# Unequal interlayers in a LaN/B-type mirror for the 6.7 nm region

## Problem

A periodic multilayer of the LaN/B kind reflects light of vacuum wavelength $\lambda=$ 6.7 nm at normal incidence. Its two interlayers have nearly, but not exactly, the same width. The task is to find how the widths and the layer thickness set the first and second Fourier coefficients of the permittivity, and what this means for reflection.

The coordinate $z$ runs along the stack normal, in the direction of the incident beam. Each period $d$ contains two interfaces:

- Interface 1 leads from B to LaN. The relative permittivity changes linearly over a width $w_1=$ 0.8 nm.
- Interface 2 leads from LaN back to B. The relative permittivity changes linearly over a width $w_2=$ 0.9 nm.
- The midpoint of interface 2 lies a distance $Gd$ behind the midpoint of interface 1, with $G=$ 0.49.

The relative permittivities at $\lambda$ are assumed model parameters: $\varepsilon_A=$ 0.97 in the LaN-type layer and $\varepsilon_B=$ 0.998 in the B-type layer. Both are taken as real, so the model has no absorption. All optical results below belong to this model.

Find:

1. the period $d$ for which the first-order reflections of all periods add in phase;
2. the moduli of the Fourier coefficients $\varepsilon_1$ and $\varepsilon_2$;
3. the parts of the second order that come from unequal widths and from $G\neq 1/2$;
4. the reflection amplitude of one period in first order, and its loss relative to abrupt interfaces.

## Solution

### Step 1: mean permittivity and period

Let $D=\varepsilon_A-\varepsilon_B$ be the permittivity contrast. The profile is $\varepsilon(z)=\varepsilon_B+D f(z)$, where $f$ rises from 0 to 1 across interface 1 and falls back to 0 across interface 2.

The plateau $f=1$ has length $Gd-(w_1+w_2)/2$. The two ramps have mean height 1/2 and add an area $(w_1+w_2)/2$. The area under $f$ is therefore $Gd$, whatever the widths, and the mean permittivity is

$$\bar\varepsilon=\varepsilon_B+GD .$$

With $D=$ −0.0280 this gives $\bar\varepsilon=$ 0.9843.

A wave in the mean medium has the wavenumber $K=k_0\sqrt{\bar\varepsilon}$, with $k_0=2\pi/\lambda$. Light reflected one period deeper crosses the extra distance $d$ twice and gains the phase $Kd$ each way. The first order requires a total gain of $2\pi$, so $Kd=\pi$ and

$$d=\frac{\lambda}{2\sqrt{\bar\varepsilon}} .$$

With $\sqrt{\bar\varepsilon}=$ 0.9921 the result is $d=$ 3.377 nm. The distance between the interface midpoints across the LaN-type layer is $Gd=$ 1.655 nm.

The ramps must not overlap. Their mean width, 0.850 nm, is smaller than both $Gd$ and $(1-G)d=$ 1.722 nm, so this premise holds.

### Step 2: the Fourier coefficient

The convention for the coefficients is

$$\varepsilon(z)=\sum_m \varepsilon_m e^{2\pi i m z/d},\qquad
\varepsilon_m=\frac1d\int_{\text{period}}\varepsilon(z)\,e^{-2\pi i m z/d}\,dz .$$

Take $m\ge 1$ and integrate by parts. The boundary term vanishes because the integrand has the same value at both ends of a period:

$$\varepsilon_m=\frac{1}{2\pi i m}\int_{\text{period}}\frac{d\varepsilon}{dz}\,e^{-2\pi i m z/d}\,dz .$$

This form shows that only the interfaces contribute, since the derivative is zero on the plateaus. Put $z=0$ at the midpoint of interface 1. The derivative is $D/w_1$ on ramp 1 and $-D/w_2$ on ramp 2.

The integral over a ramp centred at zero is an average of the phase factor:

$$s_j=\frac1{w_j}\int_{-w_j/2}^{w_j/2}e^{-2\pi i m z/d}\,dz
=\frac{\sin(\pi m w_j/d)}{\pi m w_j/d}.$$

Ramp 2 is centred at $Gd$ and carries the additional factor $e^{-2\pi i mG}$. Together,

$$\varepsilon_m=\frac{D}{2\pi i m}\left(s_1-s_2e^{-2\pi i mG}\right).$$

The factors $s_j$ are real, so reversing the sign of the phase leaves the modulus unchanged:

$$|\varepsilon_m|=\frac{|D|}{2\pi m}F_m,\qquad
F_m=\left|s_1-s_2e^{2\pi i mG}\right| .$$

The structure factor $F_m$ depends on lengths alone; the optical constants enter through $|D|$ and through the choice of $d$.

### Step 3: separate the two causes

Squaring the modulus gives $F_m^2=s_1^2+s_2^2-2s_1s_2\cos(2\pi mG)$. With $1-\cos\theta=2\sin^2(\theta/2)$ this becomes

$$F_m^2=(s_1-s_2)^2+4s_1s_2\sin^2(\pi mG).$$

The first term comes from unequal interlayers. The second depends on where the interfaces sit. For $m=2$ the second term vanishes at $G=1/2$, while the first remains.

### Step 4: insert the numbers

For the first order, the arguments of the sine are

- interface 1: $\pi w_1/d=\pi\,\times$ 0.8 nm / 3.377 nm = 0.7443;
- interface 2: $\pi w_2/d=\pi\,\times$ 0.9 nm / 3.377 nm = 0.8373.

The lengths cancel, so the arguments are pure numbers in radians. For the second order they double. The resulting factors are:

| Order $m$ | $s_1$ | $s_2$ | $F_m$ | $\lvert\varepsilon_m\rvert$ |
|---|---|---|---|---|
| 1 | 0.9102 | 0.8872 | 1.796 | 0.00801 |
| 2 | 0.6695 | 0.5939 | 0.1095 | 2.44 × 10⁻⁴ |

The coefficients are dimensionless because the relative permittivity is dimensionless.

In second order, the two contributions to $F_2$ are

- unequal widths: $|s_1-s_2|=$ 0.0756;
- thickness offset from $G=1/2$: $2\sqrt{s_1s_2}\,|\sin(2\pi G)|=$ 0.0792.

They add in quadrature, which returns $F_2=$ 0.1095. The unequal widths supply 47.7 percent of $F_2^2$.

### Step 5: see what a simpler model would miss

Three simplified stacks separate the effects. Each keeps the period from Step 1 and changes one part of the geometry:

| Geometry | $F_1$ | $F_2$ |
|---|---|---|
| Given stack | 1.796 | 0.1095 |
| Both widths equal to $(w_1+w_2)/2$ | 1.797 | 0.07939 |
| Given widths, $G=1/2$ | 1.797 | 0.07559 |
| Abrupt interfaces, given $G$ | 1.999 | 0.1256 |

Replacing the two widths by their mean changes $F_1$ by 0.033 percent, but changes $F_2$ by 27 percent. For this stack, the second order is thus the more sensitive test of unequal interlayers.

A thickness offset can imitate that signal. Let $\delta=|G-1/2|$. The offset contributes as much to $F_2$ as the unequal widths when $2\sqrt{s_1s_2}\sin(2\pi\delta)=|s_1-s_2|$, with $s_1$ and $s_2$ taken at $m=2$. The smallest positive solution is

$$\delta=\frac1{2\pi}\arcsin\frac{|s_1-s_2|}{2\sqrt{s_1s_2}} .$$

Here $\delta=$ 0.00955, and the corresponding midpoint displacement is $\delta d=$ 32.2 pm. The difference in interlayer width is 100 pm. A displacement smaller than the width difference therefore produces the same contribution. To attribute a given $F_2$ to unequal widths, one must know $G$ independently.

At $G=1/2$ the curve of $F_2^2$ for equal widths falls to zero, while the curve for the given widths of 0.8 nm and 0.9 nm keeps the remainder $(s_1-s_2)^2$. Both are plotted against $G$ at fixed wavelength and layer permittivities, with the period from Step 1 for each $G$. Away from $G=1/2$ the equal-width curve rises through the level of this remainder, so an offset alone can produce the same second order.

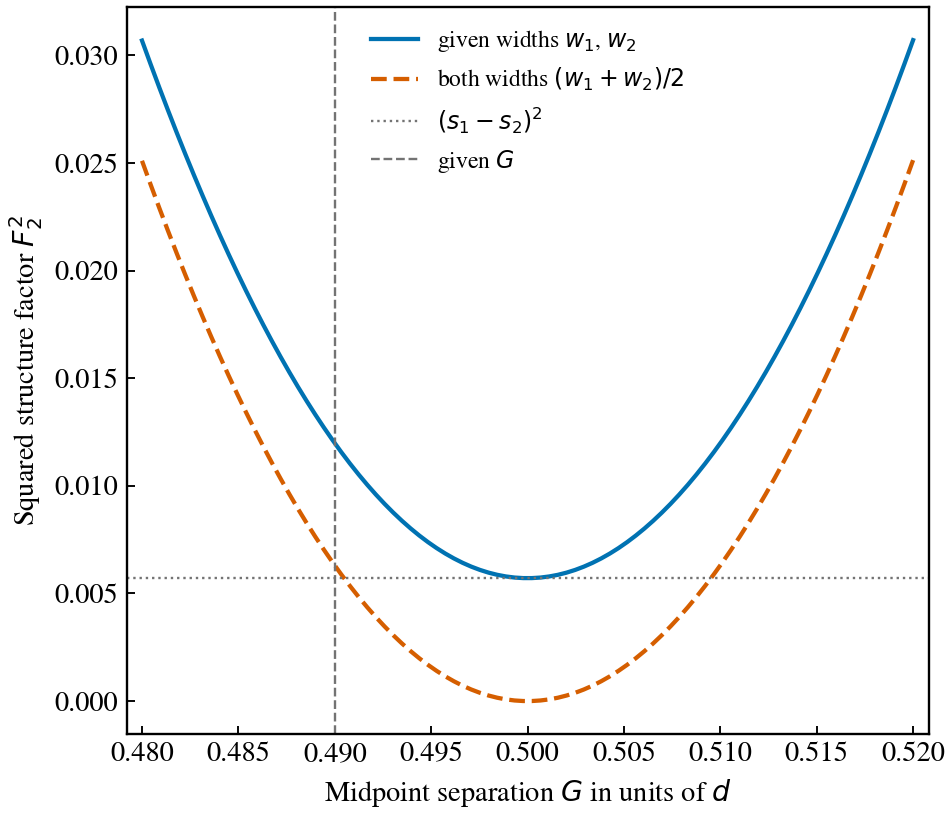

The modulus also stays the same when $w_1$ and $w_2$ are exchanged. It cannot tell which of the two interfaces is wider.

### Step 6: reflection from one period

Now connect $\varepsilon_1$ with reflected light. The time factor is $e^{-i\omega t}$. The stack lies between half-spaces of permittivity $\bar\varepsilon$, so the outer boundaries add no reflection from a step in the mean permittivity. Scattering is counted once, with an incident field $e^{iKz}$ of unit amplitude.

Write $\delta\varepsilon=\varepsilon-\bar\varepsilon$. To first order in $\delta\varepsilon$, the scattered field $E_s$ obeys

$$\frac{d^2E_s}{dz^2}+K^2E_s=-k_0^2\,\delta\varepsilon(z)\,e^{iKz}.$$

The outgoing solution for a unit point source on the right-hand side is $e^{iK|z-z'|}/(2iK)$. In front of the stack, summing over all source points gives a wave $r\,e^{-iKz}$ with

$$r=\frac{i}{2}\,\frac{k_0^2}{K}\int\delta\varepsilon(z')\,e^{2iKz'}\,dz' .$$

At the first order, $K=\pi/d$. The integral over one period is $d\,\varepsilon_{-1}$, and $|\varepsilon_{-1}|=|\varepsilon_1|$ because the permittivity is real. Hence one period reflects the amplitude

$$|r_1|=\frac{d}{2}\,\frac{k_0^2}{K}\,|\varepsilon_1|=\frac{|D|F_1}{4\bar\varepsilon}.$$

The second form follows from $K=\pi/d$ and $K^2=\bar\varepsilon\,k_0^2$.

With $k_0=$ 0.9378 nm⁻¹ and $K=$ 0.9304 nm⁻¹, the prefactor of $|\varepsilon_1|$ is dimensionless. Its value is 1.596. Multiplication by $|\varepsilon_1|$ gives $|r_1|=$ 0.0128.

For abrupt interfaces, $s_1=s_2=1$ and $F_1=2\sin(\pi G)$. The amplitude would be 0.0142. The interlayers therefore reduce the amplitude per period by 10.1 percent.

In this single-scattering model, $N$ periods reflect the amplitude $N|r_1|$. Matching the amplitude of an abrupt stack thus requires 1.113 times as many periods, before rounding to a whole number.

### Step 7: where the second order can be observed

At the design wavelength, $K=\pi/d$. The second order would need a normal wavenumber of $2\pi/d$ inside the stack. For light from vacuum at an angle $\phi$ to the normal, this component is $k_0\sqrt{\bar\varepsilon-\sin^2\phi}$, which does not exceed $K$. Tilting the mirror therefore cannot bring the second order into reach at this wavelength.

A shorter probe wavelength is needed, with $k_0\sqrt{\bar\varepsilon}\ge2\pi/d$ at normal incidence. The contrast $D$ and mean $\bar\varepsilon$ must then be taken at the probe wavelength. The computed $F_2$ carries over if the permittivity ramps keep the same widths and midpoints and remain linear there.

## Answer

- The period is $d=$ 3.377 nm.
- The Fourier moduli are $|\varepsilon_1|=$ 0.00801 and $|\varepsilon_2|=$ 2.44 × 10⁻⁴ at the design wavelength.
- Unequal widths contribute 0.0756 to $F_2$, and the thickness offset contributes 0.0792; the two add in quadrature.
- One period reflects the first-order amplitude 0.0128, which is 10.1 percent below the value for abrupt interfaces.